\section{Removal--addition gap, shell interaction and dielectric host}

\subsection{Premises and conventions}

A target with $N$ electrons is in a state $|0,N\rangle$ of its lowest energy $E_0(N)$. Its nuclei are held fixed, and it takes up no kinetic energy in a transition. The eigenstates with one electron less or more are $|f,N-1\rangle$ and $|f,N+1\rangle$, with energies $E_f(N-1)$ and $E_f(N+1)$. An electron at rest at the reference level has zero energy. The ionization energy $I$ and the electron affinity $A$ are defined by
\begin{equation}
I=E_0(N-1)-E_0(N),\qquad A=E_0(N)-E_0(N+1).
\label{eq:IA}
\end{equation}
With this sign convention, a positive $A$ means that attachment of an electron releases energy.

In photoemission (PES) a photon of energy $h\nu$ is absorbed and an electron leaves with kinetic energy $K$. In inverse photoemission (IPES) an electron arrives with kinetic energy $K$ and a photon of energy $h\nu$ leaves. Energy conservation reads
\begin{equation}
h\nu+E_0(N)=E_f(N-1)+K \quad\mathrm{(PES)},
\label{eq:pes}
\end{equation}
\begin{equation}
K+E_0(N)=E_f(N+1)+h\nu \quad\mathrm{(IPES)}.
\label{eq:ipes}
\end{equation}
Both spectra are placed on one axis by the variable $E=K-h\nu$. Equations (\ref{eq:pes}) and (\ref{eq:ipes}) then give
\begin{equation}
E=E_0(N)-E_f(N-1)\quad\mathrm{(PES)},\qquad
E=E_f(N+1)-E_0(N)\quad\mathrm{(IPES)}.
\label{eq:axis}
\end{equation}

If the electron at the reference level is assigned the energy $C$ instead of zero, this energy is added to the side of each difference in Eq.~(\ref{eq:IA}) that contains the free electron. Both $I$ and $A$ increase by $C$, so $I-A$ does not depend on the reference level. The two spectra must, however, share the same reference.

\subsection{Lehmann representation}

Let $c_a$ remove an electron from the orthonormal spin-orbital $a$, and let $c_a^\dagger$ add one. These operators obey $c_ac_b^\dagger+c_b^\dagger c_a=\delta_{ab}$. With $c_a(t)=e^{iHt/\hbar}c_ae^{-iHt/\hbar}$ and the time-ordering symbol $T$, the diagonal Green function is
\begin{equation}
G_a(t)=-\frac{i}{\hbar}\langle 0,N|T\,c_a(t)c_a^\dagger(0)|0,N\rangle .
\label{eq:G}
\end{equation}
For $t>0$ the operators stand in the order shown. Inserting the complete set of states with $N+1$ electrons gives
\begin{equation}
G_a(t)=-\frac{i}{\hbar}\sum_f |\langle f,N+1|c_a^\dagger|0,N\rangle|^2
e^{-i[E_f(N+1)-E_0(N)]t/\hbar}.
\label{eq:tplus}
\end{equation}
For $t<0$ the exchange of the two fermion operators changes the sign, and the states with $N-1$ electrons enter:
\begin{equation}
G_a(t)=\frac{i}{\hbar}\sum_f |\langle f,N-1|c_a|0,N\rangle|^2
e^{-i[E_0(N)-E_f(N-1)]t/\hbar}.
\label{eq:tminus}
\end{equation}

The transform is $G_a(E)=\int_{-\infty}^{\infty}G_a(t)\,e^{iEt/\hbar}\,dt$, with a factor $e^{-\eta|t|/\hbar}$ for convergence and $\eta\to0^+$ at the end. For a real energy difference $x$ the two half-line integrals are
\begin{equation}
-\frac{i}{\hbar}\int_0^\infty e^{(ix-\eta)t/\hbar}dt=\frac{1}{x+i\eta},\qquad
\frac{i}{\hbar}\int_{-\infty}^0 e^{(ix+\eta)t/\hbar}dt=\frac{1}{x-i\eta}.
\label{eq:half}
\end{equation}
Applied term by term, they yield the Lehmann representation
\begin{equation}
G_a(E)=\sum_f\frac{|\langle f,N+1|c_a^\dagger|0,N\rangle|^2}{E-[E_f(N+1)-E_0(N)]+i\eta}
+\sum_f\frac{|\langle f,N-1|c_a|0,N\rangle|^2}{E-[E_0(N)-E_f(N-1)]-i\eta}.
\label{eq:lehmann}
\end{equation}
The poles lie at the energies of Eq.~(\ref{eq:axis}). Their residues are the squared amplitudes for adding and removing an electron.

Since $\eta/[\pi(x^2+\eta^2)]\to\delta(x)$, the imaginary parts of the two sums, taken with the signs $-1/\pi$ and $+1/\pi$ respectively, define the addition and removal parts of a spectral function. Summed over the orbitals of interest, they are
\begin{equation}
S_+(E)=\sum_{a,f}|\langle f,N+1|c_a^\dagger|0,N\rangle|^2\,
\delta\bigl(E-E_f(N+1)+E_0(N)\bigr),
\label{eq:splus}
\end{equation}
\begin{equation}
S_-(E)=\sum_{a,f}|\langle f,N-1|c_a|0,N\rangle|^2\,
\delta\bigl(E-E_0(N)+E_f(N-1)\bigr).
\label{eq:sminus}
\end{equation}

\subsection{The gap as a second difference}

Because $E_f(N-1)\ge E_0(N-1)$, no removal line lies above $E_0(N)-E_0(N-1)=-I$. Because $E_f(N+1)\ge E_0(N+1)$, no addition line lies below $E_0(N+1)-E_0(N)=-A$. Suppose that a lowest state with $N-1$ electrons and a lowest state with $N+1$ electrons are each reached with nonzero amplitude from at least one orbital in the sum. The two bounds are then the edges of the spectra, and their separation is
\begin{equation}
\Delta=(-A)-(-I)=I-A=E_0(N+1)+E_0(N-1)-2E_0(N).
\label{eq:gap}
\end{equation}
The combined gap is thus the second difference of the total energy with respect to electron number. A contribution to the energy that is constant or linear in $N$ drops out of it.

\subsection{A partly filled shell}

Consider a shell of $M$ spin-orbitals with a common level $\varepsilon$ and the same repulsion $U$ for every pair of electrons. Fixed charges and electrons in other shells, whose occupations do not change, enter through $\varepsilon$ and an additive constant that is left out. With $\hat n_a=c_a^\dagger c_a$ and $\hat n=\sum_a\hat n_a$, the Hamiltonian is
\begin{equation}
H=\varepsilon\hat n+U\sum_{a<b}\hat n_a\hat n_b .
\label{eq:H}
\end{equation}
Each $\hat n_a$ has the eigenvalues 0 and 1, so $\hat n_a^2=\hat n_a$. Squaring the total number gives $\hat n^2=\hat n+2\sum_{a<b}\hat n_a\hat n_b$, and therefore
\begin{equation}
H=\varepsilon\hat n+\frac{U}{2}\hat n(\hat n-1),\qquad
E(n)=n\varepsilon+\frac{U}{2}n(n-1).
\label{eq:En}
\end{equation}
All states with the same $n$ have the same energy. The first differences are
\begin{equation}
E(n)-E(n-1)=\varepsilon+U(n-1),\qquad E(n+1)-E(n)=\varepsilon+Un .
\label{eq:first}
\end{equation}
For $1\le n\le M-1$, both removal and addition are possible within the shell. Equations (\ref{eq:IA}) and (\ref{eq:first}) give
\begin{equation}
I=-\varepsilon-U(n-1),\qquad A=-\varepsilon-Un,\qquad I-A=U.
\label{eq:U}
\end{equation}
The position of the gap depends on $\varepsilon$, $n$ and $U$, its width on $U$ alone.

The spectral weights follow without a choice among the degenerate states. Since $c_a$ lowers $\hat n$ by one and $c_a^\dagger$ raises it by one, Eq.~(\ref{eq:En}) implies
\begin{equation}
[c_a,H]=c_a\bigl[\varepsilon+U(\hat n-1)\bigr],\qquad
[H,c_a^\dagger]=c_a^\dagger\bigl[\varepsilon+U\hat n\bigr].
\label{eq:comm}
\end{equation}
Acting on any state with $n$ electrons, $c_a$ therefore produces either zero or an eigenstate whose removal energy is $\varepsilon+U(n-1)$. Likewise, $c_a^\dagger$ produces either zero or an eigenstate whose addition energy is $\varepsilon+Un$. All removal weight lies in one line and all addition weight in another.

Completeness of the final states turns the sums of squared amplitudes into expectation values in the initial state:
\begin{equation}
w_-=\sum_a\langle c_a^\dagger c_a\rangle=n,\qquad
w_+=\sum_a\langle c_ac_a^\dagger\rangle
=\sum_a\bigl(1-\langle c_a^\dagger c_a\rangle\bigr)=M-n .
\label{eq:weights}
\end{equation}
The full spectral function of the shell is
\begin{equation}
S(E)=n\,\delta\bigl(E-\varepsilon-U(n-1)\bigr)
+(M-n)\,\delta\bigl(E-\varepsilon-Un\bigr).
\label{eq:S}
\end{equation}
The ratio of removal to addition weight is $n:(M-n)$, and the weights add up to $M$.

\subsection{A closed shell}

When $n=M$, an added electron must enter another shell. Let that shell have the level $\varepsilon_2>\varepsilon$, and let all pairs of electrons, within and between the shells, repel with the same $U$. The interaction energy then depends on the total number alone, so the lowest state fills the lower shell first. The three energies needed are
\begin{equation}
E_0(M-1)=(M-1)\varepsilon+\frac{U}{2}(M-1)(M-2),
\label{eq:closed1}
\end{equation}
\begin{equation}
E_0(M)=M\varepsilon+\frac{U}{2}M(M-1),\qquad
E_0(M+1)=M\varepsilon+\varepsilon_2+\frac{U}{2}M(M+1).
\label{eq:closed2}
\end{equation}
Their second difference is
\begin{equation}
I-A=\varepsilon_2-\varepsilon+U .
\label{eq:closed3}
\end{equation}
The gap equals $U$ for the partly filled shell, whereas a closed shell adds the level spacing to it.

\subsection{Polarization energy of a dielectric host}

The target is now a sphere of radius $R$. It is compared in two surroundings: vacuum, and a host that fills all space outside the sphere and has the relative permittivity $\varepsilon_r>1$. The host is a linear, isotropic and uniform dielectric. Since the nuclei are fixed, $\varepsilon_r$ describes its electronic response. This response is taken to follow the charge of the target at once. No electron passes between target and host, and the charge density of the target is confined to the sphere and replaced by its spherical average. The host does not alter this density or the response of the interior.

Let the target be neutral when its shell holds $n_0$ electrons. With the elementary charge $e>0$, its net charge is $Q=-e(n-n_0)$. Gauss's law gives the radial displacement field outside the sphere,
\begin{equation}
D(r)=\frac{Q}{4\pi r^2},\qquad r>R,
\label{eq:D}
\end{equation}
in either surrounding. Inside the sphere, $D$ at each radius is set by the enclosed free charge, so the interior field energy is the same in both cases. The field energy outside is
\begin{equation}
W_{\mathrm{out}}=\int_R^\infty\frac{D(r)^2}{2\epsilon_0\varepsilon_r}\,4\pi r^2\,dr
=\frac{Q^2}{8\pi\epsilon_0\varepsilon_rR}.
\label{eq:W}
\end{equation}
Subtracting the value for $\varepsilon_r=1$ gives the change of energy caused by the host:
\begin{equation}
\delta E(n)=-P(n-n_0)^2,\qquad
P=\frac{e^2}{8\pi\epsilon_0R}\left(1-\frac{1}{\varepsilon_r}\right).
\label{eq:P}
\end{equation}
The neutral target gains nothing, while its singly charged ions of either sign are lowered by $P$. With the reference level unchanged, embedding a neutral target therefore gives
\begin{equation}
I'=I-P,\qquad A'=A+P,\qquad I'-A'=I-A-2P .
\label{eq:shift}
\end{equation}
Here and below, a prime marks the embedded target.

For the partly filled shell the same change can be absorbed into the parameters. Adding $\delta E(n)$ to Eq.~(\ref{eq:En}) and collecting powers of $n$ gives
\begin{equation}
E'(n)=n\varepsilon'+\frac{U'}{2}n(n-1)-Pn_0^2,
\label{eq:Eprime}
\end{equation}
\begin{equation}
\varepsilon'=\varepsilon+(2n_0-1)P,\qquad U'=U-2P .
\label{eq:Uprime}
\end{equation}
The added energy depends on $\hat n$ alone, so Eq.~(\ref{eq:weights}) is unchanged. The host reduces the gap between the two lines by $2P$ and leaves their weights $n:(M-n)$ as they were.

The sign of the remaining gap can be read from a division of $U$. In vacuum, the field outside the sphere contributes $(n-n_0)^2e^2/(8\pi\epsilon_0R)$ to the energy. The second difference of this term is $e^2/(4\pi\epsilon_0R)$. Calling the rest of the repulsion $U_{\mathrm{in}}$, one has
\begin{equation}
U=U_{\mathrm{in}}+\frac{e^2}{4\pi\epsilon_0R},\qquad
U'=U_{\mathrm{in}}+\frac{e^2}{4\pi\epsilon_0\varepsilon_rR}.
\label{eq:split}
\end{equation}
The host screens the second part and leaves the first. If $U_{\mathrm{in}}\ge0$, the gap stays positive for every finite $\varepsilon_r$.

\subsection{Illustration: a nanocrystal in vacuum and in a gate oxide}

The model system is a doped semiconductor nanocrystal that stores charge in a gate oxide. It is compared with the same nanocrystal in vacuum. All parameters are assumed. The radius is $R=2$~nm, and the electronic relative permittivity of the oxide is $\varepsilon_r=2.2$. The shell has $M=12$ spin-orbitals and holds $n=n_0=2$ electrons when the nanocrystal is neutral. Its level in vacuum lies at $-\varepsilon=5.5$~eV below the reference level, and the pair repulsion in vacuum is $U=1.0$~eV.

Equation (\ref{eq:U}) gives the vacuum values
\begin{equation}
I=4.50\ \mathrm{eV},\qquad
A=3.50\ \mathrm{eV}.
\label{eq:numfree}
\end{equation}
The polarization energy from Eq.~(\ref{eq:P}) is
\begin{equation}
P=0.196\ \mathrm{eV},\qquad 2P=0.393\ \mathrm{eV}.
\label{eq:numP}
\end{equation}
The energies of the two cases follow from Eqs.~(\ref{eq:shift}) and (\ref{eq:Uprime}):

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity (eV) & In vacuum & In the oxide \\
\hline
Level depth, $-\varepsilon$ or $-\varepsilon'$ & 5.5 & 4.91 \\
Ionization energy & 4.50 & 4.30 \\
Electron affinity & 3.50 & 3.70 \\
Combined gap & 1.0 & 0.607 \\
\hline
\end{tabular}
\end{center}

The division in Eq.~(\ref{eq:split}) assigns 0.720~eV of the vacuum repulsion to the field outside the nanocrystal and 0.280~eV to the rest. In the oxide the first part falls to 0.327~eV, and the sum is again the embedded gap. The removal and addition weights are 2 and 10 in both surroundings. For this model nanocrystal, the oxide thus reduces the combined PES--IPES gap from 1.0~eV to
\begin{equation}
I'-A'=U'=0.607\ \mathrm{eV}.
\label{eq:final}
\end{equation}

The relative permittivity $\varepsilon_r$ of the host is varied in the figure, which shows the removal line at $-I'$ and the addition line at $-A'$ for fixed $R=2$~nm, $-\varepsilon=5.5$~eV, $U=1.0$~eV and $n=n_0=2$. From their vacuum positions at $\varepsilon_r=1$ the two lines approach each other by equal amounts, most steeply at small $\varepsilon_r$. They do not meet: at $\varepsilon_r=10$ a gap of 0.352~eV remains.

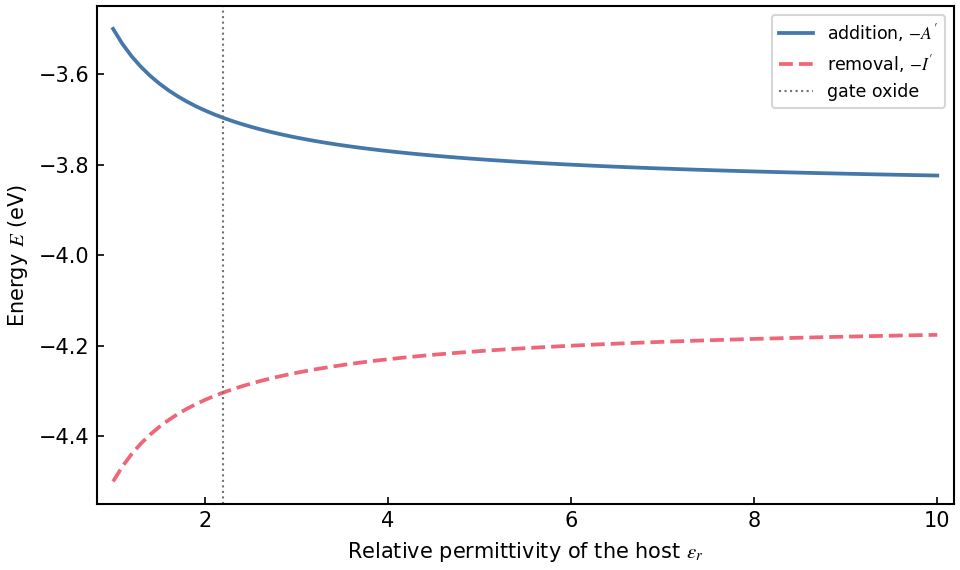

